\section*{Premises and conventions}

A metal pillar of radius $a$ stands on the axis of a cylindrical plate whose inner radius is $R$. A dielectric fills the gap $a<r<R$, where $r$ is the distance from the axis. The plate radius $R$ is fixed by the cell layout, and the pillar radius may be chosen anywhere in $0<a<R$. The task is to find the radius that stores the most energy when the field in the dielectric is limited. The derivation uses four premises.

\begin{enumerate}
\item The field is that of an infinitely long coaxial pair. End effects are left out, and charge, capacitance and energy are all taken per unit length of pillar.
\item Both electrodes are perfect conductors, and the dielectric contains no free charge.
\item The dielectric is linear. Its radial displacement is $D_r=\varepsilon E_r$ with one constant $\varepsilon>0$ for all fields up to the limit. It is either isotropic, or it has the local radius as a principal axis and the same properties at every angle and height.
\item The field magnitude may nowhere exceed $E_m$. This limit is the same number for every pillar radius and every film thickness.
\end{enumerate}

The symbol $\varepsilon$ is the absolute permittivity, that is, the relative permittivity times $\varepsilon_0$. The voltage $V\ge 0$ is the potential of the pillar minus that of the plate, and $\lambda$ is the charge per length on the pillar. A field pointing outward counts as positive. The symbol $\ln$ is the natural logarithm and $e$ is its base.

\section*{Step 1: the field in the gap}

Try a potential that depends on $r$ alone. It is constant on each electrode, as conductors require, and its field is radial. By the third premise the displacement is then radial too. Gauss's law for a coaxial cylinder of radius $r$ and unit length gives
\begin{equation}
2\pi r\,D_r=\lambda ,\qquad\text{so}\qquad E(r)=\frac{\lambda}{2\pi\varepsilon r}.
\label{eq:gauss}
\end{equation}
This field satisfies the equations of electrostatics and the conditions on both electrodes. By the uniqueness theorem of electrostatics it is the field of the capacitor.

The voltage is the integral of the field from pillar to plate:
\begin{equation}
V=\int_a^R E(r)\,dr=\frac{\lambda}{2\pi\varepsilon}\ln\frac{R}{a}.
\label{eq:voltage}
\end{equation}
The capacitance per length is therefore
\begin{equation}
C=\frac{\lambda}{V}=\frac{2\pi\varepsilon}{\ln(R/a)}.
\label{eq:cap}
\end{equation}
Eliminating $\lambda$ between (\ref{eq:gauss}) and (\ref{eq:voltage}) expresses the field through the voltage:
\begin{equation}
E(r)=\frac{V}{r\,\ln(R/a)}.
\label{eq:field}
\end{equation}
The field falls as $1/r$, so its largest value occurs at the pillar surface, $r=a$.

\section*{Step 2: the voltage and charge that the limit allows}

The fourth premise is met everywhere in the gap if it is met at the pillar surface. Setting $r=a$ in (\ref{eq:field}) and requiring $E(a)\le E_m$ gives
\begin{equation}
V\le V_m(a)=E_m\,a\ln\frac{R}{a}.
\label{eq:vm}
\end{equation}
Here $V_m(a)$ is the sustainable voltage of a pillar of radius $a$. At this voltage the surface field equals $E_m$, and (\ref{eq:gauss}) gives the charge per length
\begin{equation}
\lambda_m(a)=2\pi\varepsilon E_m\,a .
\label{eq:lambdam}
\end{equation}

\section*{Step 3: the energy stored at the limit}

A linear capacitor stores $CV^2/2$. For a given pillar this grows with $V$, so the most energy is stored when the voltage equals $V_m(a)$. Inserting (\ref{eq:cap}) and (\ref{eq:vm}) gives
\begin{equation}
U(a)=\frac12\,\frac{2\pi\varepsilon}{\ln(R/a)}\,E_m^2a^2\ln^2\frac{R}{a}
=\pi\varepsilon E_m^2\,a^2\ln\frac{R}{a}.
\label{eq:energy}
\end{equation}

The energy density of the field confirms this result. At the limit the field is $E(r)=E_m a/r$, and the density is $\varepsilon E^2/2$. Integration over the cross-section of the gap gives
\begin{equation}
\int_a^R \frac{\varepsilon}{2}\,\frac{E_m^2a^2}{r^2}\,2\pi r\,dr
=\pi\varepsilon E_m^2a^2\int_a^R\frac{dr}{r}
=\pi\varepsilon E_m^2a^2\ln\frac{R}{a},
\end{equation}
in agreement with (\ref{eq:energy}).

\section*{Step 4: the radius of greatest energy}

With $x=a/R$ the energy is $U=\pi\varepsilon E_m^2R^2\,g(x)$, where
\begin{equation}
g(x)=x^2\ln\frac1x,\qquad 0<x<1 .
\end{equation}
The factor in front of $g$ does not depend on the pillar radius. The derivative is
\begin{equation}
g'(x)=2x\ln\frac1x-x=x\left(2\ln\frac1x-1\right).
\end{equation}
The factor $x$ is positive. The bracket decreases steadily as $x$ grows and vanishes at $\ln(1/x)=1/2$, that is, at $x=e^{-1/2}$. Hence $g$ rises below this point and falls above it, and the point is the single, global maximum on $0<x<1$. The best radius for stored energy is
\begin{equation}
a_U=\frac{R}{\sqrt e}.
\label{eq:au}
\end{equation}
At this radius $a_U^2=R^2/e$ and $\ln(R/a_U)=1/2$, so (\ref{eq:energy}) and (\ref{eq:vm}) give
\begin{equation}
U(a_U)=\frac{\pi\varepsilon E_m^2R^2}{2e},\qquad
V_m(a_U)=\frac{E_mR}{2\sqrt e}.
\label{eq:umax}
\end{equation}

The maximum energy can be compared with that of a uniform field. The area inside the plate is $\pi R^2$. Filled with the density $\varepsilon E_m^2/2$ throughout, it would hold $\pi\varepsilon E_m^2R^2/2$ per length. The best pillar stores the fraction $1/e$ of this amount. The permittivity and the field limit set the size of the stored energy, but neither enters the best ratio $a/R$.

\section*{Step 5: the radius of greatest voltage}

The sustainable voltage (\ref{eq:vm}) has the derivative
\begin{equation}
\frac{dV_m}{da}=E_m\left(\ln\frac{R}{a}-1\right).
\label{eq:dvm}
\end{equation}
It is positive for $a<R/e$ and negative for $a>R/e$. The sustainable voltage is therefore greatest at
\begin{equation}
a_V=\frac{R}{e},\qquad V_m(a_V)=\frac{E_mR}{e}.
\label{eq:av}
\end{equation}
Since $\sqrt e<e$, the pillar of greatest energy is thicker than the pillar of greatest voltage.

\section*{Step 6: why the two radii differ}

The energy at the limit is half the product of charge and voltage, $U=\lambda_mV_m/2$. The relative change of a product is the sum of the relative changes of its factors. For a small relative change of radius $da/a$, equations (\ref{eq:lambdam}) and (\ref{eq:dvm}) give
\begin{equation}
\frac{d\lambda_m}{\lambda_m}=\frac{da}{a},\qquad
\frac{dV_m}{V_m}=\left(1-\frac{1}{\ln(R/a)}\right)\frac{da}{a}.
\label{eq:relative}
\end{equation}
At $a=R/e$ the voltage is stationary, but the charge still grows in proportion to the radius. Thickening the pillar from there raises the energy. The gain ends where the relative loss of voltage equals the relative gain of charge:
\begin{equation}
1+1-\frac{1}{\ln(R/a)}=0,\qquad\text{so}\qquad \ln\frac{R}{a}=\frac12 .
\end{equation}
This is again the radius (\ref{eq:au}).

The price of choosing one optimum over the other follows from the formulas above. Equation (\ref{eq:energy}) at $a_V$ gives $U(a_V)=\pi\varepsilon E_m^2R^2/e^2$. Hence
\begin{equation}
\frac{U(a_V)}{U(a_U)}=\frac2e,\qquad
\frac{V_m(a_U)}{V_m(a_V)}=\frac{\sqrt e}{2}.
\label{eq:ratios}
\end{equation}
The pillar of greatest voltage gives up 26.4 per cent of the attainable energy. The pillar of greatest energy gives up 17.6 per cent of the attainable voltage.

The plot below shows the stored energy $U(a)$ and the sustainable voltage $V_m(a)$ at the field limit, each divided by its own greatest value, for fixed $R$, $\varepsilon$ and $E_m$. The voltage peaks at $a/R=1/e\approx$ 0.368 and the energy at $a/R=1/\sqrt e\approx$ 0.607. Between the two peaks a thicker pillar stores more energy but sustains less voltage.

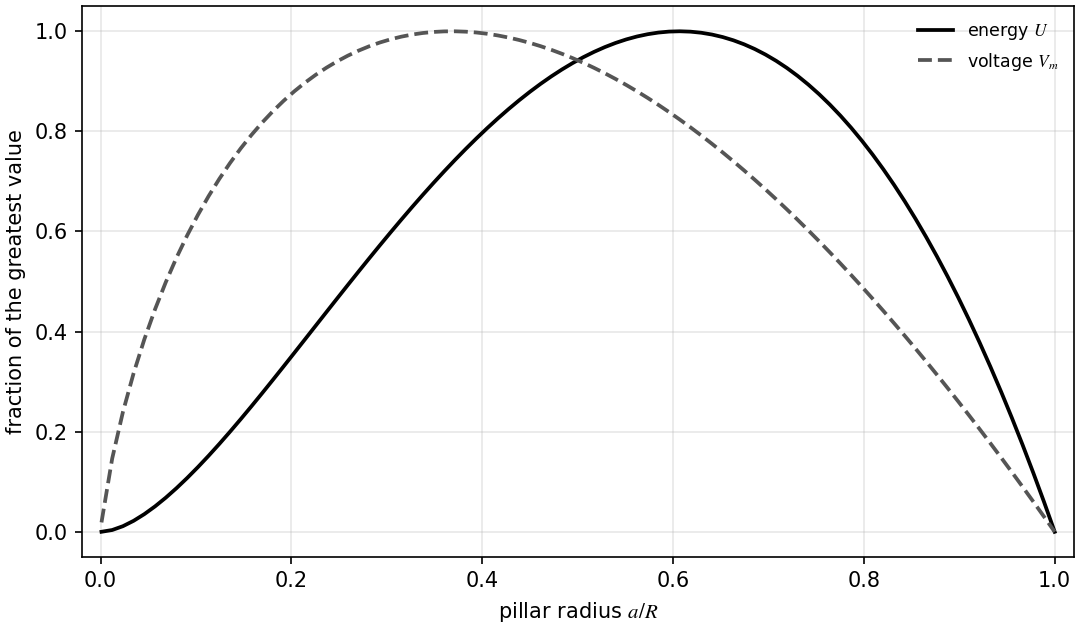

\section*{Step 7: an error in the pillar radius}

Let the pillar be made with radius $a=a_U(1+\delta)$, while $R$ keeps its value. Two cases must be kept apart: the voltage may be readjusted to the field limit, or it may stay where it was.

In the first case (\ref{eq:energy}) applies. With $\ln(R/a)=1/2-\ln(1+\delta)$, the energy relative to its maximum is
\begin{equation}
\rho(\delta)=\frac{U(a)}{U(a_U)}=(1+\delta)^2\left[1-2\ln(1+\delta)\right].
\label{eq:rho}
\end{equation}
Its derivative is
\begin{equation}
\rho'(\delta)=-4(1+\delta)\ln(1+\delta),
\end{equation}
which vanishes at $\delta=0$. Expanding the derivative and integrating term by term from $\rho(0)=1$ gives
\begin{equation}
\rho(\delta)=1-2\delta^2-\frac23\delta^3+\dots
\end{equation}
The energy has no first-order loss. The cubic term makes a small excess of radius cost more than an equal deficit.

In the second case the voltage stays at $V_m(a_U)$, and the surface field changes instead. By (\ref{eq:field}) it is
\begin{equation}
E(a)=\frac{V_m(a_U)}{a\ln(R/a)}=\frac{E_m}{(1+\delta)\left[1-2\ln(1+\delta)\right]}
=E_m\left(1+\delta+\dots\right).
\label{eq:efix}
\end{equation}
Here the error acts in first order. A slightly thicker pillar pushes the surface field above the limit, because the film becomes thinner, and this outweighs the gentler curvature of the pillar. A slightly thinner pillar lowers the surface field.

\section*{Step 8: a supply voltage fixed in advance}

The optimum (\ref{eq:au}) lets the voltage be chosen with the radius. Now let the circuit prescribe a voltage $V_s$, with
\begin{equation}
0<v<\frac1e,\qquad v=\frac{V_s}{E_mR}.
\end{equation}
By (\ref{eq:vm}) a pillar is allowed if $x\ln(1/x)\ge v$. Step 5 shows that the left side rises from zero to $1/e$ as $x$ goes from 0 to $1/e$, and then falls back to zero at $x=1$. The allowed values thus form an interval whose ends are the two roots of $x\ln(1/x)=v$, one on each side of $1/e$.

At fixed voltage the stored energy is $\pi\varepsilon V_s^2/\ln(1/x)$, which increases with $x$. The best pillar is the upper root. Writing $y=\ln x$ turns the root condition into $y\,e^y=-v$. The upper root has $-1<y<0$, which selects the principal branch $W_0$ of the Lambert function, defined by $W_0(z)e^{W_0(z)}=z$ and $W_0\ge-1$. Hence
\begin{equation}
a_s=R\,\exp\left[W_0\left(-\frac{V_s}{E_mR}\right)\right].
\label{eq:as}
\end{equation}
The surface field is then at its limit, so $V_s=E_ma_s\ln(R/a_s)$, and the energy per length becomes
\begin{equation}
U_s=\frac{\pi\varepsilon V_s^2}{\ln(R/a_s)}=\pi\varepsilon E_mV_sa_s .
\label{eq:us}
\end{equation}
If the supply happens to equal $V_m(a_U)$, the upper root is $x=e^{-1/2}$, and the result returns to (\ref{eq:au}). For any other supply in the stated range, $a_s$ differs from $a_U$. The energy $U_s$ then lies below the maximum (\ref{eq:umax}), since it is a value of the same function $U(a)$ at another radius.

\section*{Numerical illustration: a TiO$_2$ cell}

Take a plate radius $R=$ 15 nm and a field limit $E_m=$ 0.8 MV/cm. The film is modelled as rutile whose $c$ axis points along the local radius at every angle. The radial permittivity is then the one parallel to $c$, for which the relative value is 170 (static, compiled value, Crystal data cards). The model uses this bulk value throughout the film and up to the field limit. The results belong to this model film.

Equation (\ref{eq:au}) gives the best pillar radius for energy:
\begin{equation}
a_U=\frac{R}{\sqrt e}=9.10\ \mathrm{nm}.
\end{equation}
The film thickness is $R-a_U=$ 5.90 nm. Equation (\ref{eq:umax}) gives a voltage of 0.364 V and a stored energy of 1.25 nJ/m. One nJ/m equals one fJ per micrometre of pillar height, and one nF/m equals one fF per micrometre.

The table compares this design with the pillar of greatest voltage, from (\ref{eq:av}), and with the best pillar for a prescribed supply of 0.3 V, from (\ref{eq:as}). All three have the field limit at the pillar surface.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Greatest energy & Greatest voltage & Prescribed supply \\
\hline
Pillar radius (nm) & 9.10 & 5.52 & 10.5 \\
Film thickness (nm) & 5.90 & 9.48 & 4.51 \\
Voltage (V) & 0.364 & 0.441 & 0.3 \\
Capacitance (nF/m) & 18.9 & 9.46 & 26.5 \\
Energy (nJ/m) & 1.25 & 0.922 & 1.19 \\
\hline
\end{tabular}
\end{center}

The prescribed supply lies below the voltage of the first design. Its best pillar is thicker and has the largest capacitance of the three, yet it stores less energy than the first design.

Now let the first design be made with a radius error of 1 nm. If the voltage is readjusted to the field limit, (\ref{eq:rho}) gives an energy loss of 2.50 per cent for the thicker pillar and 2.33 per cent for the thinner one. If the voltage stays at 0.364 V, (\ref{eq:efix}) gives a surface field of 0.911 MV/cm for the thicker pillar, above the limit, and 0.729 MV/cm for the thinner one, below it.